## Crossover thickness of a metal and a more resistive compound

**Premises.** Two films of equal thickness $d$ carry current in their plane. Film 1 is an elemental metal, film 2 an intermetallic compound. Film $i$ has bulk resistivity $\rho_i$, mean free path $\lambda_i$ and specular fraction $p_i$ at both surfaces, with $\rho_2>\rho_1$ and $0\le p_i<1$. For a spherical Fermi surface and a single relaxation time, the Fuchs–Sondheimer law with $\kappa_i=d/\lambda_i$ reads

$$\frac{\rho_i}{\rho_i(d)}=1-\frac{3(1-p_i)}{2\kappa_i}\int_0^1(u-u^3)\,\frac{1-e^{-\kappa_i/u}}{1-p_ie^{-\kappa_i/u}}\,du .$$

For $\kappa_i\gg1$ the fraction differs from 1 by at most $e^{-\kappa_i}$, and the integral tends to $1/4$. With $a_i=\tfrac38(1-p_i)\lambda_i$,

$$\frac{\rho_i}{\rho_i(d)}\simeq1-\frac{a_i}{d},\qquad \rho_i(d)\simeq\rho_i\left(1+\frac{a_i}{d}\right).$$

**Crossover.** The second, first-order form gives

$$\rho_1(d)-\rho_2(d)=(\rho_2-\rho_1)\left(\frac{d^*}{d}-1\right),$$

$$d^*=\frac{\rho_1a_1-\rho_2a_2}{\rho_2-\rho_1}=\frac38\,\frac{(1-p_1)\rho_1\lambda_1-(1-p_2)\rho_2\lambda_2}{\rho_2-\rho_1}.$$

If $\rho_1a_1>\rho_2a_2$, the compound has the lower resistivity for $d<d^*$, within the range $d\gg\lambda_1,\lambda_2$.

**Dimensional analysis.** Six parameters reduce to one length $a_1$ and two ratios, $r=\rho_2/\rho_1$ and $q=a_2/a_1$:

$$\frac{d^*}{a_1}=\frac{1-rq}{r-1},\qquad 1<r<\frac1q .$$

**Limits of the formula**

| Regime | $d^*/a_1$ with leading correction |
|---|---|
| $r=1+\epsilon$, $\epsilon\to0^+$, $q<1$ | $(1-q)/\epsilon-q$ |
| $r=1/q-\eta$, $\eta\to0^+$, $q<1$ | $q^2\eta/(1-q)+q^3\eta^2/(1-q)^2$ |
| $r\to\infty$, $q=0$ | $1/r+1/r^2$ |
| $q\to0$, fixed $r$ | $1/(r-1)-rq/(r-1)$ |
| $q\ge1/r$ | no positive crossover |

Large $\lambda_1$, small $\lambda_2$ or $p_2\to1$ leads to $q\to0$. Small $\lambda_1$, large $\lambda_2$ or $p_1\to1$ raises $q$ until the crossover closes at $q=1/r$. Near closure $d^*\to0$, which lies outside the range $d\gg\lambda_1,\lambda_2$ of the expansion.

**Correction to the crossover.** Equating the resistivities with $\rho_i/\rho_i(d)=1-a_i/d$ retains all powers of $a_i/d$ and drops the exponential remainders:

$$d_c=\frac{\rho_2a_1-\rho_1a_2}{\rho_2-\rho_1}=d^*+a_1+a_2 .$$

The relative shift $(a_1+a_2)/d^*$ stays below a tolerance $\tau$ if

$$r-1<\frac{\tau(1-q)}{1+q+\tau q}.$$

A crossover within the range therefore requires nearly equal bulk resistivities.

**Numbers for a model pair.** The assumed parameters are $\rho_1=$ 2 × 10⁻⁸ Ω m, $\lambda_1=$ 40 nm, $\lambda_2=$ 5 nm, $p_1=$ 0 and $p_2=$ 0. Two assumed values of $\rho_2$ give weak and strong contrast. The last column solves $\rho_1(d)=\rho_2(d)$ with the full integral.

| Contrast | $\rho_2$ (Ω m) | $r$ | $d^*$ (nm) | $d^*+a_1+a_2$ (nm) | Full integral (nm) |
|---|---|---|---|---|---|
| weak | 2.1 × 10⁻⁸ | 1.05 | 261 | 278 | 277 |
| strong | 8 × 10⁻⁸ | 4 | 2.50 | 19.4 | 1.26 |

At weak contrast the corrected crossover agrees with the full integral. At strong contrast the shift exceeds $d^*$ and $d^*<\lambda_1$, so the expansion is not controlled; the full integral places the crossover below $d^*$. For $\tau=$ 0.1, the shift criterion requires $r<$ 1.08.

Equating the resistivities, $\rho_1(d)=\rho_2(d)$, gives the crossover thickness plotted here against $r-1$, from the full integral and from the two approximations, with $\lambda_1=$ 40 nm, $\lambda_2=$ 5 nm, $p_1=$ 0 and $p_2=$ 0 held fixed. At weak contrast the corrected form $d^*+a_1+a_2$ follows the full integral, while at strong contrast it stays above $a_1$ and the full result falls below even $d^*$. The vertical line marks the shift criterion for $\tau=$ 0.1.

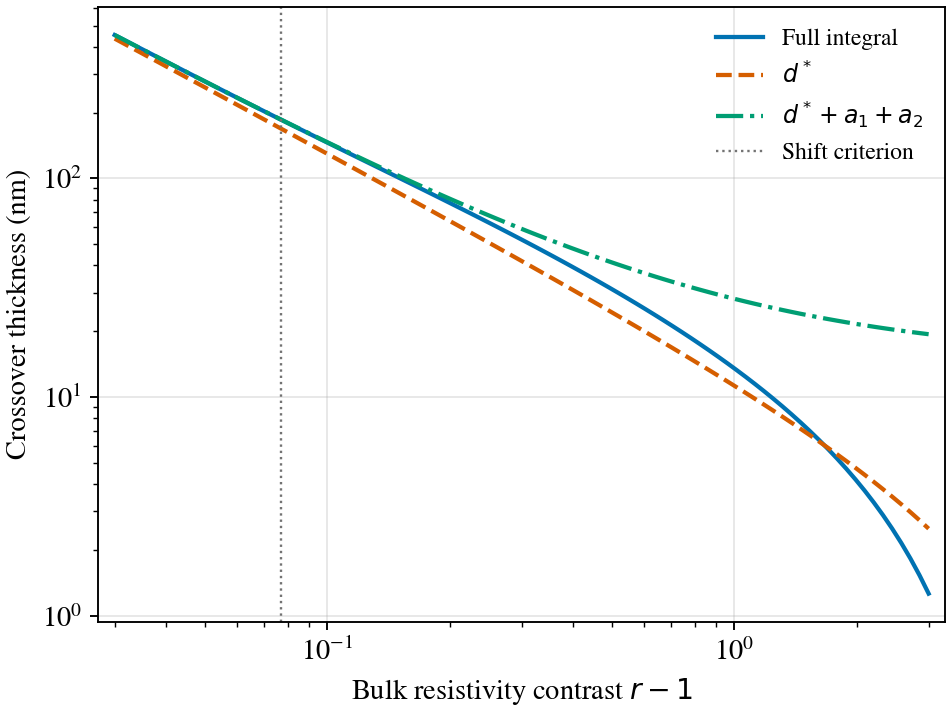

